# Drive current and tail constant from clamped transients

**The record.** I have four xenon-ion strikes on an inverter of the 130 nm generation, with values made for this exercise and rounded as data are. The input is held low. Each strike hits the drain of the off nMOS transistor and pulls the high output to ground. $Q$ is the collected charge, and $w$ is the time from the strike until the output leaves the ground rail.

| Strike | $Q$ (fC) | $w$ (ps) |
|---|---|---|
| 1 | 100 | 141 |
| 2 | 200 | 274 |
| 3 | 400 | 418 |
| 4 | 800 | 553 |

The widths carry independent errors of zero mean and standard deviation $\sigma=$ 3 ps, rounding included. The charges share one unknown scale factor of relative standard deviation $s=$ 5 %, independent of the timing errors. I take their ratios as error-free.

I want two parameters: the decay time $\tau$ of the collection current and the restoring current $I_d$ of the pMOS transistor with its full supply voltage across it. I take both to be the same in all four strikes.

**What the width measures.** I model the collection current as

$$I(t)=\frac{Q}{\tau}e^{-t/\tau},\qquad t\ge 0,$$

whose time integral is $Q$. An ideal clamp stops the output at ground, and I assume that the output gets there before $I$ has fallen to $I_d$. While $I>I_d$, the clamp supplies the difference $I-I_d$ and the output stays at ground. Once $I<I_d$, the net current charges the node and the output rises. Release therefore occurs at $I(w)=I_d$:

$$w=\tau\ln\frac{Q}{\tau I_d},\qquad Q>\tau I_d .$$

The recharge of the node comes after release, so it isn't part of $w$.

**Making the problem linear.** I refer the charges to their geometric mean $Q_r=(Q_1Q_2Q_3Q_4)^{1/4}$, here 283 fC, and set $x_i=\ln(Q_i/Q_r)$. Then

$$w_i=a+\tau x_i,\qquad a=\tau\ln\frac{Q_r}{\tau I_d},\qquad \sum_i x_i=0 .$$

The slope is $\tau$, and the intercept holds $I_d$. With $n=4$ and $S=\sum_i x_i^2$, least squares gives

$$a=\frac1n\sum_i w_i,\qquad \tau=\frac1S\sum_i x_iw_i,\qquad I_d=\frac{Q_r}{\tau}e^{-a/\tau}.$$

From the table I get $a=$ 346.5 ps, $\tau=$ 199.1 ps and $I_d=$ 0.249 mA.

The linear form $w=a+\tau\ln(Q/Q_r)$ is plotted against the charge on a logarithmic axis, with $a$ and $\tau$ held at their fitted values, together with the four measured widths. The points lie close to the straight line, which rises by $\tau\ln 2=$ 138 ps for each doubling of the charge.

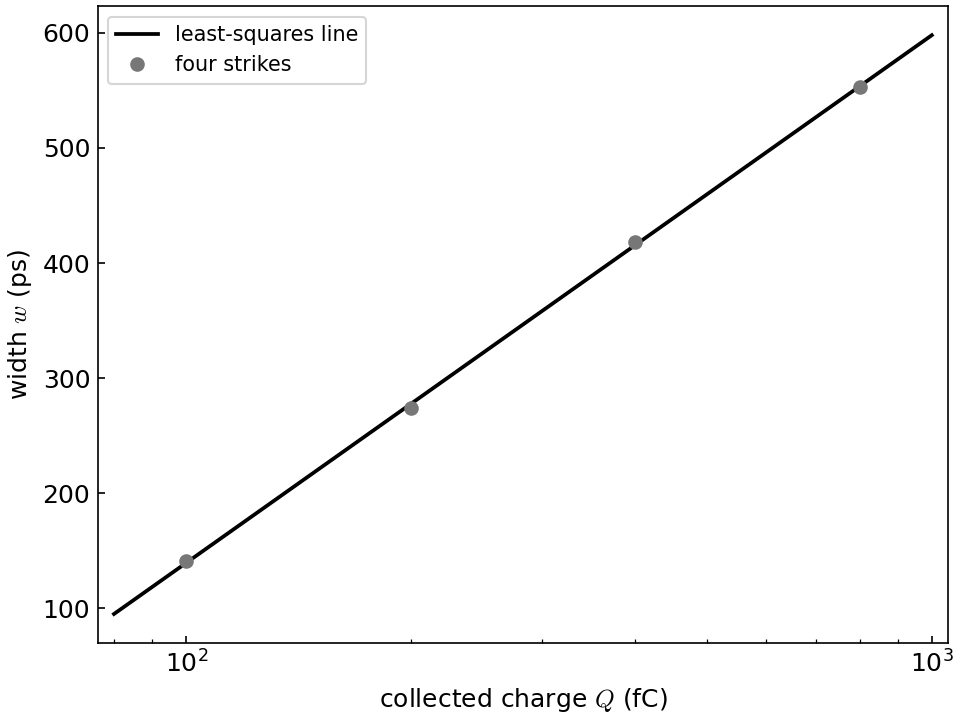

**Checking the fit.** The residuals $w_i-a-\tau x_i$ are 1.5, -3.5, 2.5 and -0.5 ps. Their squares, summed and divided by $\sigma^2$, give 2.33. Two parameters were fitted to four points, so the expected value is $n-2=2$. My sum is below twice that, and I keep the straight line.

The threshold charge $\tau I_d$ comes out at 49.6 fC. It lies below the smallest charge in the table, so the fitted parameters satisfy $Q>\tau I_d$ for every strike.

**Carrying the timing errors through.** Errors $\delta w_i$ shift the fit by

$$\delta a=\frac1n\sum_i\delta w_i,\qquad \delta\tau=\frac1S\sum_i x_i\,\delta w_i .$$

Their covariance is $\sigma^2\sum_i x_i/(nS)=0$, and their variances are

$$\sigma_a^2=\frac{\sigma^2}{n},\qquad \sigma_\tau^2=\frac{\sigma^2}{S}.$$

For the current I differentiate $\ln I_d=\ln Q_r-\ln\tau-a/\tau$. To first order,

$$\frac{\delta I_d}{I_d}=\left(\frac a\tau-1\right)\frac{\delta\tau}{\tau}-\frac{\delta a}{\tau}.$$

Here $a>\tau$, so at fixed $a$ an overestimated $\tau$ gives an overestimated $I_d$. If $a$ equalled $\tau$, the slope error would drop out at this order. Since $\delta a$ and $\delta\tau$ are uncorrelated, the timing part is

$$\left(\frac{\sigma_I}{I_d}\right)_{w}=\frac{\sigma}{\tau}\sqrt{\frac1n+\frac{(a/\tau-1)^2}{S}},$$

which amounts to 1.0 %.

**Carrying the charge scale through.** If every $Q_i$ is multiplied by $1+\epsilon$, the $x_i$ don't change, and neither do $a$ and $\tau$. $Q_r$ gains the factor $1+\epsilon$, and so does $I_d$. The scale error thus passes in full to the current and leaves the decay time alone. Adding the independent parts in quadrature,

$$\frac{\sigma_I}{I_d}=\sqrt{\left(\frac{\sigma_I}{I_d}\right)_w^2+s^2},$$

I obtain 5.1 %. The charge scale contributes more than the timing, so a better charge calibration is what I need first.

**A shared timing offset.** If all widths are read too long by $b$, then $\tau$ stays put, $a$ grows by $b$, and the inferred current is multiplied by $e^{-b/\tau}$. A trial offset of 5 ps would lower it by 2.5 %. My error budget sets $b=0$.

**Result**, with one standard deviation:

- $\tau=$ 199.1 ± 1.9 ps
- $I_d=$ 0.249 ± 0.013 mA